Nitrogen spin density from the Ramsey decay of NV centres

The Ramsey decay of an ensemble of NV centres in diamond carries the density of the nitrogen electron spins around them. This page infers that density from six points of one decay, in three steps: derive the law that links decay rate to density, fit the rate, and carry the data errors through to the density.

1. The data

S(t) is the in-phase NV coherence after a free evolution time t. The rotation at the mean detuning has been removed, and the signal is divided by its full scale. The values below were made for this exercise and rounded as data are. Each has an independent error of zero mean and standard deviation σ = 0.01, rounding included.

t (µs) | S
1 | 0.81
2 | 0.68
4 | 0.51
6 | 0.38
8 | 0.26
12 | 0.15

Three quantities are wanted:
- the contrast C, which is the signal extrapolated to t = 0;
- the number density n of the nitrogen electron spins;
- the fraction x of host lattice sites that these spins occupy.

2. The model

The premises are:
- The NV centre is used as a two-level system made of the states with spin projection 0 and −1 along the field. The field lies along the axis of the centres that are read out.
- Each substitutional nitrogen carries one electron spin 1/2. It is unpolarised, so up and down are equally likely.
- The bath spins are static during one free evolution. They do not flip, and they are redrawn between runs.
- Their positions are independent and uniform in three dimensions. The signal averages over many NV centres, each with its own surroundings.
- Of the dipolar interaction only the secular Ising term is kept. No other process dephases the NV centre.

Spin operators are dimensionless and rates are angular. With r the distance to a bath spin and θ the angle between the joining line and the field, the coupling is

H/ħ = Σ_j A_j S_z I_z,j
A = D (1 − 3cos²θ)/r³
D = (μ₀/4π) γ₁ γ₂ ħ

Here γ₁ = g₁μ_B/ħ belongs to the NV centre and γ₂ = g₂μ_B/ħ to the nitrogen spin. Both g-factors are assumed parameters of the model, g₁ = 2 and g₂ = 2. They give D = 326 nm³ µs⁻¹.

3. One bath spin

The two NV levels differ by one unit of S_z. A bath spin with I_z = ±1/2 therefore shifts the transition frequency by ±A/2 (up to a common sign), and after time t the coherence has gained the phase ±At/2. Both signs are equally likely, so the average phase factor is

½ [exp(iAt/2) + exp(−iAt/2)] = cos(At/2).

The factor 1/2 inside the cosine comes from the bath spin's projection. It enters the final rate directly, so it has to be kept.

4. Many bath spins

Put N spins independently into a volume V. The phase factors multiply, and each is averaged over position:

L = [1 − (1/V) ∫ (1 − cos(At/2)) d³r]^N.

Let N and V grow at fixed n = N/V. At large r the integrand falls as 1/r⁶, and at small r it stays between 0 and 2, so the integral converges. The limit is

L(t) = exp(−nJ), with J = ∫ (1 − cos(At/2)) d³r.

Radial part. At a fixed angle write b = D|1 − 3cos²θ| t/2 and substitute u = b/r³. Then r² dr becomes b du/(3u²) once the limits are put in ascending order, and

∫ (1 − cos(b/r³)) r² dr = (b/3) ∫ (1 − cos u)/u² du, with u from 0 to ∞.

Integration by parts turns the last integral into ∫ (sin u)/u du = π/2, because the boundary term (1 − cos u)/u vanishes at both ends. The radial part is πb/6.

Angular part. With z = cos θ, the function 1 − 3z² changes sign at z = 1/√3. Its antiderivative z − z³ equals 2/(3√3) there and vanishes at z = 0 and z = 1. Each of the two pieces between 0 and 1 thus contributes 2/(3√3) to the integral of the modulus. Over the full range from −1 to 1,

∫ |1 − 3z²| dz = 8/(3√3).

The azimuth supplies a factor 2π. Together,

J = (π/6) · (Dt/2) · 2π · 8/(3√3) = [4π²/(9√3)] D t.

The decay is a simple exponential whose rate is linear in density:

L(t) = exp(−Γt)
Γ = 1/T₂* = K D n
K = 4π²/(9√3) = 2.533

Why there is no t² law. Replacing 1 − cos(At/2) by its leading term A²t²/8 would leave a radial integral of r²/r⁶, which diverges at r = 0. For uniformly placed spins the mean square coupling does not exist, and the cosine has to be kept whole.

Why the rate is linear. Let r₁ be the distance at which Dt/(2r³) = 1. Then r₁³ grows in proportion to t, and so does the mean number of spins inside that radius:

(4π/3) n r₁³ = (2π/3) n D t = [3√3/(2π)] t/T₂*.

At t = T₂* this number is 0.827, whatever the density.

5. Fitting contrast and rate

The signal model is S(t) = C exp(−Γt). Its logarithm is linear in the unknowns:

y_k = ln S_k = a − Γt_k, with a = ln C.

To first order an error δS_k changes y_k by δS_k/S_k. The standard error of y_k is σ/S_k, and its weight in a least-squares fit is w_k = S_k²/σ². Define the sums

W₀ = Σw_k, W₁ = Σw_k t_k, W₂ = Σw_k t_k²
Y₀ = Σw_k y_k, Y₁ = Σw_k t_k y_k

Minimising Σw_k (y_k − a + Γt_k)² with respect to a and Γ gives

Y₀ = aW₀ − ΓW₁
Y₁ = aW₁ − ΓW₂

With Δ = W₀W₂ − W₁² the solution is

Γ = (W₁Y₀ − W₀Y₁)/Δ
a = (W₂Y₀ − W₁Y₁)/Δ

For the six points this yields

Γ = 0.155 µs⁻¹
T₂* = 1/Γ = 6.46 µs
C = exp(a) = 0.940

6. From data errors to fit errors

The rate responds to each reading through a coefficient c_k, defined by δΓ = Σ c_k δS_k. At fixed weights, the formula for Γ and δy_k = δS_k/S_k give

c_k = (S_k/σ²)(W₁ − W₀t_k)/Δ.

The weights also depend on the readings. In the equations for a and Γ, however, a change of w_k multiplies the residual of point k, which is itself of first order in the errors. The product is of second order and drops out.

The readings are independent, so the variances add:

var Γ = σ² Σc_k² = Σ w_k (W₁ − W₀t_k)²/Δ².

Expanding the square gives W₀W₁² − 2W₀W₁² + W₀²W₂ = W₀Δ for the sum in the numerator, and therefore

var Γ = W₀/Δ.

The same steps for a give

var a = W₂/Δ
cov(a, Γ) = W₁/Δ

The standard errors are 0.0035 µs⁻¹ for Γ and C√(W₂/Δ) = 0.012 for C. Since T₂* = 1/Γ, its relative error equals that of Γ, which makes 0.15 µs.

The correlation coefficient of a and Γ is W₁/√(W₀W₂) = 0.768. It is positive, so the product of the errors of a and Γ is positive on average. Had C been known beforehand, a fit of Γ alone would have had the variance 1/W₂. Not knowing the contrast therefore multiplies the error of the rate by √(W₀W₂/Δ) = 1.56.

The table lists the fitted signal, the residual in units of σ, and the response coefficient of each point.

t (µs) | fit | (S − fit)/σ | c_k (µs⁻¹)
1 | 0.805 | 0.47 | 0.169
2 | 0.690 | -0.98 | 0.057
4 | 0.506 | 0.40 | -0.085
6 | 0.371 | 0.87 | -0.159
8 | 0.272 | -1.24 | -0.174
12 | 0.147 | 0.34 | -0.176

The coefficients change sign at the weighted mean time W₁/W₀ = 2.66 µs. A reading that is too high before this time raises the inferred rate, and one that is too high after it lowers the rate.

7. The density

Inverting the law of section 4 gives

n = Γ/(KD) = 9√3 Γ/(4π² D).

K and D carry no data error, so the relative error of n is that of Γ:

n = 1.87 × 10¹⁷ cm⁻³, standard error 4.3 × 10¹⁵ cm⁻³.

A site fraction needs the number of host sites per volume. The model assumes N_s = 1.8 × 10²³ cm⁻³. Then x = n/N_s is

x = 1.04 ppm, standard error 0.024 ppm.

This error covers the scatter of the readings. The assumed parameters enter separately. Because x = Γ/(K D N_s) and D is proportional to g₁g₂, small changes obey

δx/x = δΓ/Γ − δg₁/g₁ − δg₂/g₂ − δN_s/N_s.

A site density raised by one percent thus lowers x by one percent to first order, while n stays as it is. The decay by itself fixes the product g₁g₂n and cannot separate its factors.

8. Three checks on the inference

Shape of the decay. The sum of squared residuals in units of σ is χ² = 3.74. Six readings minus two fitted parameters leave 4 degrees of freedom, and 4 is the expected χ² to first order in the errors if the model holds. Now try the Gaussian form C exp(−qt²), with C and q chosen to minimise the same sum. Its χ² is 175, more than ten times as large. These readings favour the exponential that the dilute dipolar bath predicts.

The comparison of the two decay shapes is plotted with the six readings, the exponential at the fitted C = 0.940 and Γ = 0.155 µs⁻¹ and the Gaussian at its own best C and q. The exponential follows the readings throughout. The Gaussian runs below the first and last readings and above the one at 4 µs.

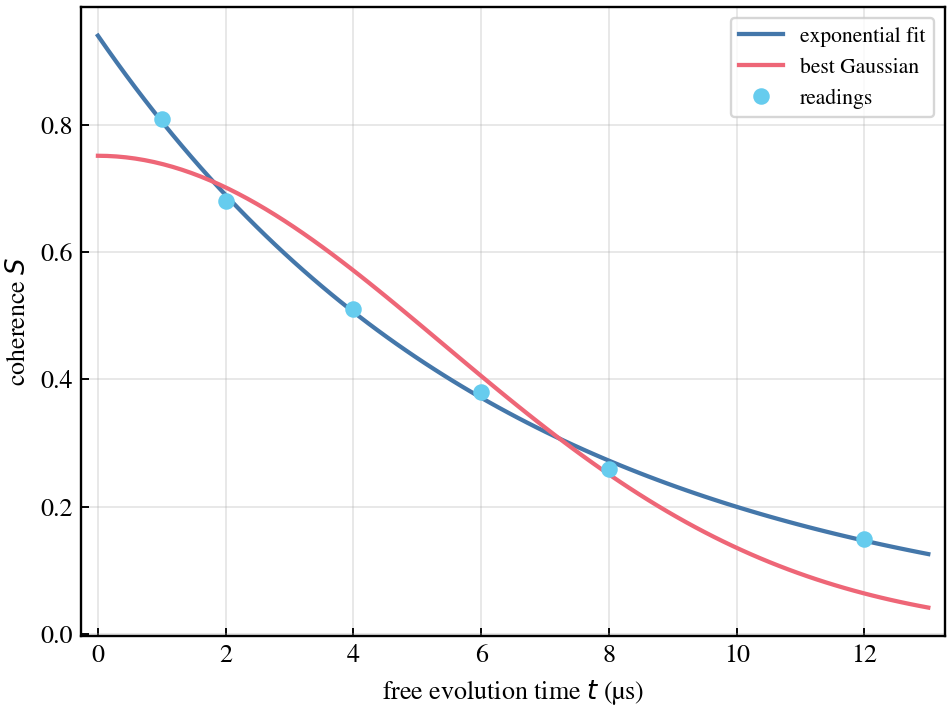

A constant offset. If every reading contains the same small offset β, the rate shifts by

δΓ = β Σc_k.

The sum of the coefficients is −0.368 µs⁻¹. It is negative, so a positive offset makes the bath look more dilute. For a hypothetical β = 0.005, x shifts by −0.012 ppm. This shift is smaller than the standard error from scatter, but repeating the measurement does not reduce it.

Sites close to the NV centre. The derivation let bath spins come arbitrarily near. Suppose instead that the nearest 100 sites, an assumed number, can hold no bath spin. The excluded volume would have held 100·x spins on average. Since 1 − cos(At/2) lies between 0 and 2, the exponent nJ falls by at most twice that number, which is 2.1 × 10⁻⁴. L is at most 1, so L itself rises by no more than this amount. The bound is below a tenth of σ, and the exclusion does not matter for these data.

9. A prediction for a second pair of states

The same NV centres can be prepared in a superposition of the states with projection +1 and −1. These differ by two units of S_z, so every bath spin contributes the phase ±At instead of ±At/2. In section 4 this doubles b, and J is linear in b. The rate becomes

Γ(±1) = 2KDn,

and the predicted decay time is T₂*/2 = 3.23 µs, with a standard error of 0.074 µs.

The prediction needs neither the g-factors nor the site density, because both rates contain the same KDn. A second Ramsey decay on this pair of states therefore tests the predicted doubling of the rate independently of the assumed parameters. Suppose an additional process adds the same rate Γ₀ to both decays. The measured rates are then Γ₀ + KDn and Γ₀ + 2KDn, and their difference gives KDn without Γ₀. If the two rates have independent standard errors s₁ and s₂, the difference has the standard error √(s₁² + s₂²), and dividing by KD gives the error of n.